Dear Clara,

When C–H bonds of CH₄ process gas break, annihilating the first spin contaminant leaves the UCCSD energy unchanged. Annihilating two can shift it, and the shift has two regimes.

Spins are in units of ħ. The reference |0⟩ has M = s, and Ψ = exp(T)|0⟩ with singles and doubles in T. Since ⟨μ|exp(T) contains no rank above that of μ, the CCSD equations are equivalent to

⟨μ|(H − E)Ψ⟩ = 0 for μ = reference, singles, doubles.

S² is a two-body operator, so ⟨0|S² lies in this space. With A₁ = S² − (s+1)(s+2),

⟨0|A₁HΨ⟩ / ⟨0|A₁Ψ⟩ = E, if the denominator is nonzero.

For spin-free H, [H, S²] = 0 makes this the reference-projected energy of A₁Ψ. Two annihilators reach up to quadruples, so CCSDTQ guarantees the same invariance for them.

MODEL
Two equally stretched bonds leave four spins, on carbon orbitals c1, c2 and hydrogens h1, h2:

H = J(S_c1·S_h1 + S_c2·S_h2) − K S_c1·S_c2, J > 0, K ≥ 0.

J and K are the only energies, so E/J depends on k = K/J alone. The reference has c up and h down (s = 0). Conservation of M leaves double flips of one c and one h, with amplitudes t within a bond and u across bonds. The quadruple flip Q then has coefficient q = t² + u², and

E/J = −1/2 − k/4 + t
1 − t² + u² + k(t − u) = 0
(2 + k − 2t)u = kt.

With r = u − t and σ = t + u, the branch starting from two singlet bonds at k = 0 is

σ = 1 + r − √(3 + 4r + 2r²), k = 1/r + σ, 0 < r ≤ 1.

The radicand exceeds (1 + r)², so σ < 0. Hence ⟨0|A₁Ψ⟩ = 2σ never vanishes, and one annihilation gives zero shift at every k.

For A₂ = S² − 6, ⟨0|A₁A₂ = 4⟨0| + 4⟨Q| − 2Σ⟨D|, summed over the four double flips D. As ⟨Q|(H − E)Ψ⟩ = Jt(1 − q), the shift is

Δ = Jt(1 − q)/(1 + q − σ).

A free quadruple amplitude sets that residual to zero, and Δ with it.

LIMITS
Small k: t = −1 + k/2, u = −k/4 and q = 1 − k to first order, so
E/J = −3/2 + k/4 + O(k²)
Δ = −K/3 + J·O(k²).

Large k: r = 1/k + O(1/k²), so
E/J = −k/4 − √3/2 − 1/(√3 k) + O(1/k²)
Δ/J = −(1 − √3/2) − (3/4 − 1/√3)/k + O(1/k²).

Thus K sets the shift at first and J sets it at the end. The leading forms cross at k = 3(1 − √3/2) = 0.402.

k runs along the horizontal axis of the figure, and the size of the shift, −Δ/J, is drawn with its two leading forms, both axes being logarithmic; no other parameter enters. The full shift follows k/3 at small k, climbs above the constant 1 − √3/2 beyond the crossing, and then sinks back toward it.

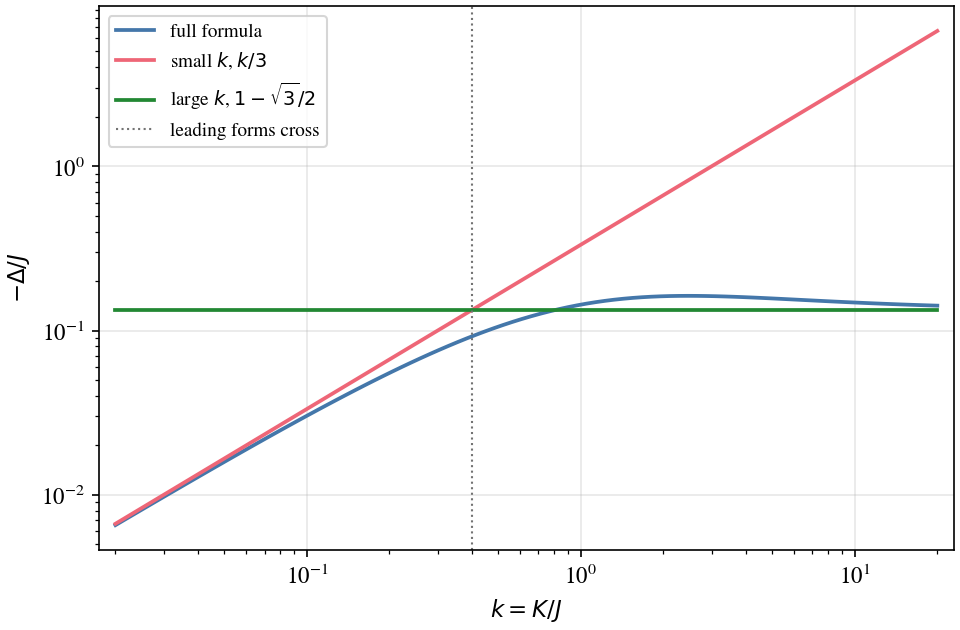

NUMBERS
I assume K = 0.5 eV and J = J₀ exp(−x/λ), with assumed J₀ = 2 eV and λ = 0.3 Å; x is the stretch beyond the geometry where J = J₀. The crossover lies at x = 0.142 Å. The full formula gives:

x = 0 Å: k = 0.250, Δ = −132 meV
x = 0.6 Å: k = 1.85, Δ = −43.6 meV
x = 1.2 Å: k = 13.6, Δ = −5.31 meV

These are the model's values. The shift after one annihilation is zero in all three rows.

Yours,
Martin